# Wetting tension and the capillary load on lines in a surfactant rinse

I want to find how the capillary suction between two lines changes when a surfactant is added to the rinse, and which interfaces control that change.

## Premises and conventions

Two long parallel lines of height $H$ and width $w$ enclose a gap of width $s$ that holds rinse liquid. The walls are vertical, smooth and made of one chemically uniform solid, either a resist or a hard mask. Below the contact line a wall forms a solid–liquid interface (SL, the wetted wall), and above it a solid–vapour interface (SV, the exposed wall). The meniscus is the liquid–vapour interface (LV).

I write the three interfacial tensions as $\gamma_{SL}$, $\gamma_{SV}$ and $\gamma\equiv\gamma_{LV}$. The contact angle $\theta$ is measured through the liquid. The suction, or Laplace load, is $\Delta p=p_V-p_L$, positive when the liquid is below ambient pressure. My premises are these:

1. The temperature $T$ and the ambient pressure are fixed. The solid does not dissolve, swell or react, and I treat it as rigid when finding the loads.
2. The liquid contains a solvent (component 1, molar concentration $c_1$) and one nonionic additive (component 2, molar concentration $c$ in the liquid of the gap). The solution is ideally dilute and free of aggregates, so $\mu_2=\mu_2^\circ+RT\ln(c/c^\circ)$, where $R$ is the gas constant and $c^\circ$ a reference concentration.
3. Both components are in equilibrium with all three interfaces, including the exposed wall. The ambient pressure is maintained by a carrier gas that neither dissolves nor adsorbs. I set gas-phase densities to zero when counting surface excesses.
4. Tensions and chemical potentials take their values for flat, isolated interfaces at ambient pressure. I leave out gravity, viscous stress, line tension and contact-angle hysteresis.
5. Wetting is partial, $0<\theta<\pi$, except where I treat $\theta=0$ explicitly.

## Step 1: the suction measures the wetting tension

I raise the meniscus by $\delta z$ without changing its shape, at fixed temperature and chemical potentials. Per unit length of line, liquid replaces vapour in a volume $s\,\delta z$. A bulk phase has grand potential $-pV$, so this contributes $(p_V-p_L)\,s\,\delta z$. On each of the two walls a strip of height $\delta z$ changes from SV to SL, while the area of the meniscus stays the same. The grand potential per unit length therefore changes by

$$\delta\Omega=\left[\Delta p\,s-2(\gamma_{SV}-\gamma_{SL})\right]\delta z .$$

Equilibrium requires $\delta\Omega=0$, which gives

$$\Delta p=\frac{2\tau}{s},\qquad \tau\equiv\gamma_{SV}-\gamma_{SL}. \tag{1}$$

I call $\tau$ the wetting tension.

The same pressure also follows from the shape of the meniscus. Without gravity $\Delta p$ is uniform, so by Laplace's law the cross-section is a circular arc of signed radius $r=\gamma/\Delta p$. An arc that meets both vertical walls at the angle $\theta$ has $r\cos\theta=s/2$, and hence $\Delta p=2\gamma\cos\theta/s$. Comparison with (1) gives Young's equation,

$$\gamma\cos\theta=\gamma_{SV}-\gamma_{SL}=\tau . \tag{2}$$

The product $\gamma\cos\theta$ that sets the suction is thus a difference between two tensions of the solid. To see how it responds to the additive, I need the concentration dependence of those two.

## Step 2: the adsorption equation for each interface

Let $j$ stand for SL, SV or LV. An interface of area $A$ has excess grand potential $\gamma_jA$, excess entropy $S_j$ and excess amounts $A\Gamma_{1,j}$ and $A\Gamma_{2,j}$ of the two components. On the walls I place the dividing surface at the surface of the solid. Because the solid is rigid, $A$ changes by covering or uncovering the wall, with no stretching. The fundamental relation is

$$d(\gamma_jA)=-S_j\,dT+\gamma_j\,dA-A\Gamma_{1,j}\,d\mu_1-A\Gamma_{2,j}\,d\mu_2 .$$

Expanding the left side cancels $\gamma_j\,dA$. At fixed temperature I obtain the Gibbs adsorption equation,

$$d\gamma_j=-\Gamma_{1,j}\,d\mu_1-\Gamma_{2,j}\,d\mu_2 . \tag{3}$$

The two chemical potentials are linked by the Gibbs–Duhem relation of the liquid. At fixed temperature and pressure it reads $c_1\,d\mu_1+c\,d\mu_2=0$. By premise 3 the same $\mu_1$ and $\mu_2$ hold at every interface, so I can eliminate $d\mu_1$ from (3) on the exposed wall as well as on the other two:

$$d\gamma_j=-\Gamma_j\,d\mu_2,\qquad \Gamma_j\equiv\Gamma_{2,j}-\frac{c}{c_1}\,\Gamma_{1,j}. \tag{4}$$

From here on, adsorption means this relative excess $\Gamma_j$, in moles per unit area. At the meniscus it does not depend on where I put the dividing surface. A shift by $\xi$ into the liquid adds $c_1\xi$ to $\Gamma_{1,j}$ and $c\,\xi$ to $\Gamma_{2,j}$, and the two changes cancel in (4).

Premise 2 gives $d\mu_2=RT\,d\ln c$, with a coefficient of one because the additive does not dissociate. Therefore

$$\frac{d\gamma_j}{d\ln c}=-RT\,\Gamma_j . \tag{5}$$

I take the additive to be a surfactant in the sense that $\Gamma_{LV}>0$, so that $\gamma$ falls as $c$ rises.

## Step 3: the wetting-tension rule

I differentiate (2) and insert (5) for each of the two solid interfaces. The exposed wall contributes $-RT\,\Gamma_{SV}$. The wetted wall, whose tension enters with a minus sign, contributes $+RT\,\Gamma_{SL}$. The result is

$$\boxed{\;\frac{d(\gamma\cos\theta)}{d\ln c}=RT\,(\Gamma_{SL}-\Gamma_{SV})\;} \tag{6}$$

and, by (1), at fixed gap width

$$\frac{d\,\Delta p}{d\ln c}=\frac{2RT}{s}\,(\Gamma_{SL}-\Gamma_{SV}). \tag{7}$$

For $\theta<\pi/2$ the suction is positive. Under premises 1–5, **a small increase in concentration then lowers the Laplace load if and only if $\Gamma_{SV}>\Gamma_{SL}$**, that is, if adsorption on the exposed wall exceeds adsorption on the wetted wall of the same solid. The excess $\Gamma_{LV}$, which governs the fall of $\gamma$, does not appear in (7).

In particular, an additive with $\Gamma_{SL}>0$ and $\Gamma_{SV}=0$ raises the suction while it lowers the surface tension. For $\theta>\pi/2$ equation (7) still holds, but $\Delta p$ is negative, so its magnitude falls when $\Gamma_{SL}>\Gamma_{SV}$.

## Step 4: the response of the contact angle

To see how the fall of $\gamma$ drops out, I expand the left side of (6) by the product rule and use (5) for the meniscus:

$$\gamma\,\frac{d\cos\theta}{d\ln c}=RT\left(\Gamma_{SL}-\Gamma_{SV}+\Gamma_{LV}\cos\theta\right). \tag{8}$$

If the two wall excesses are equal, $\cos\theta$ grows in magnitude at the same relative rate at which $\gamma$ falls, and their product stays constant. An estimate that scales the suction with $\gamma$ at a fixed angle sets the left side of (8) to zero. It therefore assumes the particular relation $\Gamma_{SV}-\Gamma_{SL}=\Gamma_{LV}\cos\theta$.

Dividing (6) by the meniscus form of (5) eliminates the concentration:

$$\frac{d(\gamma\cos\theta)}{d\gamma}=\frac{\Gamma_{SV}-\Gamma_{SL}}{\Gamma_{LV}}. \tag{9}$$

Since $\Gamma_{LV}>0$, the slope of $\gamma\cos\theta$ against $\gamma$ along a concentration series has the sign of $\Gamma_{SV}-\Gamma_{SL}$. Equilibrium values of $\gamma$ and $\theta$ on a flat sample of the wall material thus suffice to decide which way the suction moves.

For complete wetting, $\theta=0$, I take the exposed wall to carry a liquid film that is thin compared with $s$ but has independent SL and LV interfaces. Then $\gamma_{SV}=\gamma_{SL}+\gamma$, so $\tau=\gamma$, and (5) gives $\Gamma_{SV}=\Gamma_{SL}+\Gamma_{LV}$. Equation (6) reduces to $d\tau/d\ln c=-RT\,\Gamma_{LV}$. The suction now falls in proportion to $\gamma$. This agrees with the rule, because the free surface of the film counts towards the excess on the exposed wall.

## Step 5: a finite dose

I return to partial wetting and let a subscript 0 denote the pure solvent. If the excesses vanish linearly as $c\to0$, I can integrate (6) from zero concentration:

$$\tau(c)=\tau_0+RT\int_0^c\left[\Gamma_{SL}(c')-\Gamma_{SV}(c')\right]\frac{dc'}{c'} . \tag{10}$$

A net reduction of the suction requires this integral to be negative, so $\Gamma_{SV}$ must exceed $\Gamma_{SL}$ over at least part of the range.

To evaluate the integral I add the premise that each relative excess follows a Langmuir isotherm with capacity $\Gamma_j^\infty$ and affinity $K_j$:

$$\Gamma_j=\Gamma_j^\infty\,\frac{K_jc}{1+K_jc},\qquad \int_0^c\Gamma_j\,\frac{dc'}{c'}=\Gamma_j^\infty\ln(1+K_jc).$$

Equations (5) and (10) then become

$$\gamma(c)=\gamma_0-RT\,\Gamma_{LV}^\infty\ln(1+K_{LV}c), \tag{11}$$

$$\tau(c)=\tau_0+RT\left[\Gamma_{SL}^\infty\ln(1+K_{SL}c)-\Gamma_{SV}^\infty\ln(1+K_{SV}c)\right]. \tag{12}$$

When the wetted and exposed walls share one capacity $\Gamma_S^\infty$, the difference $\Gamma_{SL}-\Gamma_{SV}$ has the sign of $K_{SL}-K_{SV}$ at every positive concentration, because $Kc/(1+Kc)$ increases with $K$. The suction is then monotonic in $c$.

## Step 6: from suction to bending

I consider a line with the filled gap on one side and vapour on the other, with the contact line just below its top edge. I keep the two loads that act normal to the wall. One is the suction, spread over the height $H$. The other is the normal pull of the meniscus at the contact line, $f=\gamma\sin\theta$ per unit length. For $\theta<\pi/2$ both point towards the filled gap.

I model the line as a slender ($w\ll H$) Euler–Bernoulli cantilever in plane strain, clamped at $z=0$. I assume that its deflection is small compared with $s$ and evaluate the loads in the undeformed geometry. Its bending stiffness per unit length is $D=E'w^3/12$, where $E'$ is the plane-strain modulus. Balancing moments about the section at height $z$ gives, for the deflection $u(z)$,

$$D\,u''(z)=\tfrac12\,\Delta p\,(H-z)^2+f\,(H-z).$$

With $u(0)=u'(0)=0$, integration by parts gives the tip deflection as $u_H=\int_0^H(H-z)\,u''\,dz$. Using (1), I find

$$u_H=\frac{\Delta p\,H^4}{8D}+\frac{fH^3}{3D}=\frac{H^3}{D}\left(\frac{H}{4s}\,\tau+\frac f3\right). \tag{13}$$

The second term does depend on adsorption at the meniscus. Differentiating $f^2=\gamma^2-\tau^2$ and inserting (5) and (6) gives

$$\frac{df}{d\ln c}=-\frac{RT}{\sin\theta}\left[\Gamma_{LV}+(\Gamma_{SL}-\Gamma_{SV})\cos\theta\right]. \tag{14}$$

The rule (6) thus governs the Laplace term of (13), whose weight relative to the edge pull grows in proportion to $H/s$. If a dose raises $\tau$ and lowers $f$, the two changes in (13) cancel at

$$\left(\frac Hs\right)^{*}=\frac43\,\frac{f_0-f}{\tau-\tau_0}. \tag{15}$$

Above this ratio the dose increases the deflection, and below it the dose decreases it.

## Numerical illustration: an alcohol-type additive on a silicon hard mask

I take a model alcohol at a concentration of 100 mol/m³ and a temperature of 300 K. All wetting and adsorption parameters are assumed, so the results belong to the model.

- The pure solvent has an assumed surface tension of 70 mN/m and an assumed contact angle of 70° on the mask.
- The meniscus has an assumed capacity of 6.0 × 10⁻⁶ mol/m² and an assumed affinity of 0.1 m³/mol.
- The wetted and exposed walls share an assumed capacity of 2.0 × 10⁻⁶ mol/m². Each has an assumed affinity of either 0.05 or 0.01 m³/mol. In case A the wetted wall has the higher value, in case B both have the lower value, and in case C the exposed wall has the higher value.
- The assumed dimensions are a height of 100 nm, a line width of 20 nm and a gap of 20 nm.

I treat the mask as single-crystal silicon with its cube axes along the width ($x$), length ($y$) and height ($z$) of the line. Plane strain means $\varepsilon_{yy}=0$. The thin-beam condition $\sigma_{xx}=0$ then gives $\varepsilon_{xx}=-(C_{12}/C_{11})\,\varepsilon_{zz}$, so that $E'=\sigma_{zz}/\varepsilon_{zz}=C_{11}-C_{12}^2/C_{11}$. The compiled values (Oses 2018) are 165.64 GPa for $C_{11}$ and 63.94 GPa for $C_{12}$, which give a modulus of 141 GPa.

I obtain $\gamma$ from (11), $\tau$ from (12), $\theta$ from (2), $\Delta p$ from (1) and $u_H$ from (13).

| Rinse | $\gamma$ (mN/m) | $\tau$ (mN/m) | $\theta$ (degrees) | $\Delta p$ (MPa) | $f$ (mN/m) | $u_H$ (nm) |
|---|---|---|---|---|---|---|
| Pure solvent | 70.0 | 23.9 | 70.0 | 2.39 | 65.8 | 0.552 |
| A: $K_{SL}>K_{SV}$ | 34.1 | 29.4 | 30.4 | 2.94 | 17.3 | 0.453 |
| B: $K_{SL}=K_{SV}$ | 34.1 | 23.9 | 45.4 | 2.39 | 24.3 | 0.405 |
| C: $K_{SL}<K_{SV}$ | 34.1 | 18.5 | 57.2 | 1.85 | 28.7 | 0.347 |

Both $\gamma$ and $\tau$ are monotonic in $c$, and every tabulated $\tau$ is positive and smaller than the final $\gamma$. Hence $0<\theta<\pi/2$ along each whole path from the pure solvent, and premise 5 is met.

The surface tension falls by 51.3 % in all three cases. The suction nevertheless rises by 22.9 % in case A, stays unchanged in case B and falls by 22.9 % in case C. Scaling with $\gamma$ at a fixed contact angle would give 1.17 MPa, which is below all three values.

Step 5 gives the suction at every dose, and I plot it from (12) and (1) against $c$ for the three cases, with $T$ = 300 K, $s$ = 20 nm and the assumed capacities and affinities held fixed. Although $\gamma(c)$ is the same in all three, the suction rises from the pure-solvent value of 2.39 MPa in case A, stays there in case B and falls in case C, with a slope that has the sign of $\Gamma_{SL}-\Gamma_{SV}$, as (7) requires. The estimate that scales with $\gamma$ at a fixed angle of 70° lies below all three curves over the whole range.

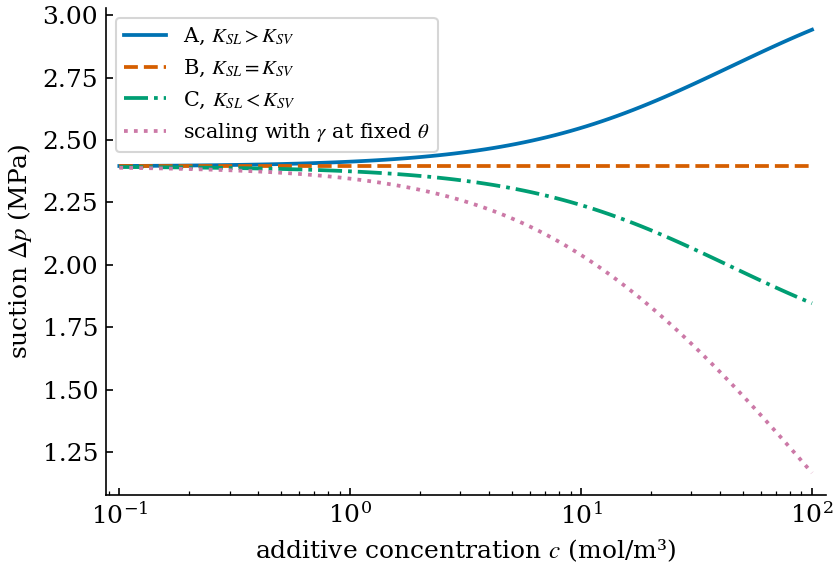

At the assumed ratio $H/s$ of 5.0, the weaker edge pull makes the tip deflection smaller than with the pure solvent in all three cases. In case A, equation (15) puts the reversal at a ratio of 11.8. This value rests on the premises of Step 6, including $w\ll H$ and $u_H\ll s$ at that ratio.